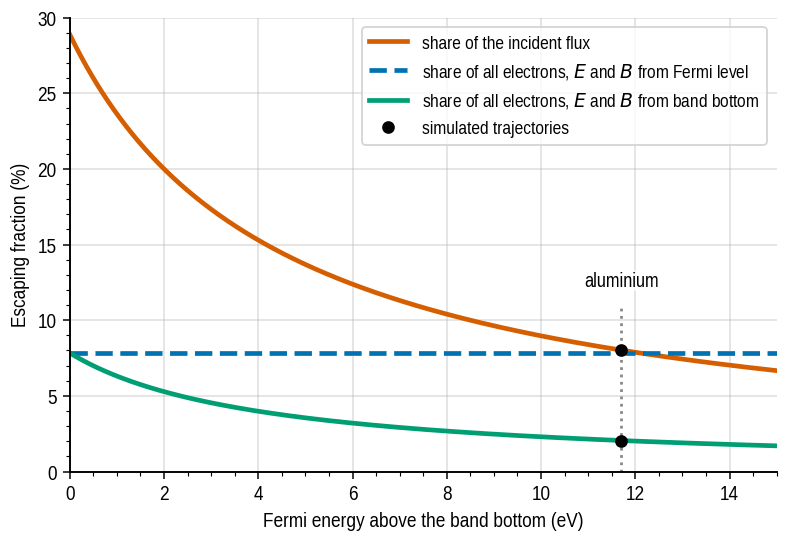

# One more run to find the fault

A program follows classical free electrons from a metal towards a flat oxide barrier. Each electron has absorbed a 4.5 eV photon at the Fermi level, and the barrier top lies 3.2 eV above that level. The program should count every electron once, with all directions equally likely. For aluminium it reports an escape of about 8 %, far above the lower black point. Two faults could explain this:

- **Wrong directions:** the launch directions are weighted like a stream striking the interface (orange).
- **Wrong zero:** the kinetic energy $E$ and step height $B$ are entered from the Fermi level instead of the band bottom (blue).

**Task.** Choose a Fermi energy for one further run of 4000 electrons, keeping the photon energy and barrier fixed. The result must identify the fault. The same setting must later test the repaired program, which should follow the teal curve. Require at least 4 percentage points between neighbouring predictions.

## Choosing the Fermi energy

At the dotted aluminium line, compare the orange–blue gap with the sampling error. For an escape probability $p$ and $N$ electrons, the standard error is $\sqrt{p(1-p)/N}$, or about 0.4 points here. The gap is smaller than that, so repeating the aluminium run would not help.

A deeper band reverses the order of orange and blue but separates them by little more than 1 point at the right edge. A shallower band works better. The excess energy stays at 1.3 eV, and the orange share is this excess divided by the full kinetic energy, so it rises as the Fermi energy falls. The wrong-zero result contains no Fermi energy and cannot respond.

Going all the way to zero gives the widest orange–blue gap, but there blue meets teal: with the band bottom at the Fermi level, the wrong zero does no harm. The repair could not be tested. The best compromise is where blue runs midway between the other two curves.

## Choice and margin

**Choose 6 eV.** Read the three curves on that grid line: each neighbouring pair is about 4.5 points apart, 0.5 above the requirement. Put the decision boundaries halfway between them:

| Result | Verdict |
|---|---|
| above 10 % | wrong directions |
| 5.5 to 10 % | wrong zero |
| below 5.5 % | consistent with the repaired program |

The orange prediction has the largest sampling error, about 0.5 points, and lies more than 2 points above its boundary. That leaves a margin of over four standard errors.

The 6 eV metal is a test input, not a particular element: changing to a real metal would generally alter the barrier too. The verdict also assumes that only one of the two faults is present.